# Threshold misfit for a 90° partial: a one-variable model

A coherent Si film of thickness $h$ on Ge(001) has in-plane strain $f>0$ (tension) relative to its relaxed lattice. Faulted 90° partials, all parallel to $y=[1\bar10]$, may lie at the interface. The model has one variable, their number per length $\rho\ge 0$ along $x=[110]$.

## Premises

- Film and substrate share isotropic constants $G,\nu$. The mean strain is uniform in the film and zero in the substrate.
- The Burgers vector, of length $b_p$, lies in a {111} plane inclined at $\phi=$ 54.7° to the interface, with $\cos\phi=1/\sqrt3$. Each line relieves a length $d=b_p\cos\phi$ along $x$.
- Each line costs, per length and independently of $\rho$,

$$\Lambda(h)=K\ln\frac{\alpha h}{b_p}+\frac{\gamma h}{\sin\phi},\qquad K=\frac{Gb_p^2}{4\pi(1-\nu)},\qquad h>\frac{b_p}{\alpha}.$$

Here $\alpha$ is the core parameter and $\gamma$ the fault energy per area. The fault runs from the line to the surface, so its width is $h/\sin\phi$.

## Solution

The strains are $\varepsilon_x=f-d\rho$ and $\varepsilon_y=f$. With $P=2G/(1-\nu)$ and $M=(1+\nu)P$, the energy per interface area is

$$u=\frac{hP}{2}\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\varepsilon_x\varepsilon_y\right)+\rho\Lambda
=h\left(Mf^2-Mfd\rho+\tfrac12Pd^2\rho^2\right)+\rho\Lambda .$$

This is convex in $\rho$. Setting $\partial u/\partial\rho=0$ gives

$$\rho^*=\frac{(1+\nu)(f-f_c)}{d},\qquad f_c(h)=\frac{\Lambda}{Mdh}=f_0+\frac{K\ln(\alpha h/b_p)}{Mb_p h\cos\phi},$$

$$f_0=\frac{\gamma}{Mb_p\sin\phi\cos\phi}.$$

If $f\le f_c$, the minimum is at $\rho=0$. The logarithm is positive for $h>b_p/\alpha$, so $f_c>f_0$: **for $f\le f_0$ no partial enters at any such thickness.** Since $f_c\to f_0$ as $h\to\infty$, every $f>f_0$ admits partials in a thick enough film.

## Comparison with the general balance

The resolved shear stress $Mf\sin\phi\cos\phi$ acts on $b_p$ over the glide width $h/\sin\phi$ and does the work $Mfb_p\cos\phi\,h$. Equating work and cost gives

$$Mfb_p\cos\phi\,h=\frac{Gb_p^2}{4\pi(1-\nu)}\ln\frac{\alpha h}{b_p}+\frac{\gamma h}{\sin\phi},$$

which is $f=f_c(h)$, the onset of $\rho^*>0$.

For $f>f_c$ the model also gives the remaining stress, $\sigma_x=Mf-Pd\rho^*=Mf_c$. In the thick limit $\sigma_x b_p\sin\phi\cos\phi=\gamma$: the glide force per length equals the fault tension.

## Numbers

Voigt averages of compiled Si constants (Oses 2018), $G=(C_{11}-C_{12}+3C_{44})/5$ and $3B=C_{11}+2C_{12}$, with $\nu=(3B-2G)/(6B+2G)$, give $G=$ 68.0 GPa, $\nu=$ 0.218 and $M=$ 212 GPa. Assumed parameters are $b_p=$ 0.22 nm, $\alpha=$ 4 and $\gamma=$ 0.05 J/m². The model threshold is $f_0=$ 0.228 %.

| $h$ (nm) | $f_c$ (%) |
|---|---|
| 1 | 3.84 |
| 10 | 0.875 |
| 100 | 0.321 |

- **Above threshold:** for an assumed Si-on-Ge misfit of 4 %, the root of $f_c(h)=f$ on the falling branch $\alpha h/b_p>e$ is $h_c=$ 0.935 nm. At $h=$ 1 nm the line spacing is $1/\rho^*=$ 64.7 nm.
- **Below threshold:** a model film with the same constants and an assumed misfit of 0.2 % has $f<f_0$ and stays free of these partials at every $h>b_p/\alpha$.

Film thickness $h$ is the variable in the plot of the critical misfit $f_c(h)$, with $b_p=$ 0.22 nm, $\alpha=$ 4, $\gamma=$ 0.05 J/m² and the elastic constants above held fixed. The curve crosses the assumed Si-on-Ge misfit of 4 % at $h_c=$ 0.935 nm, then falls toward the threshold $f_0=$ 0.228 % and stays above it.

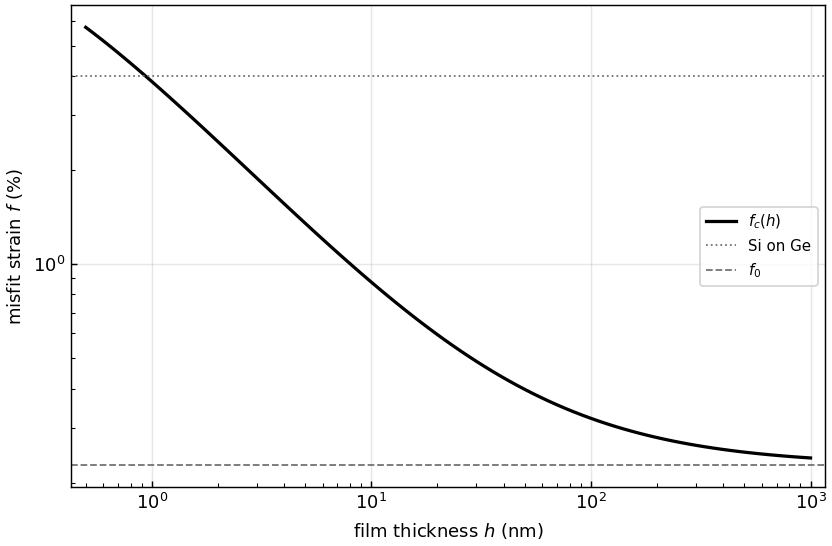

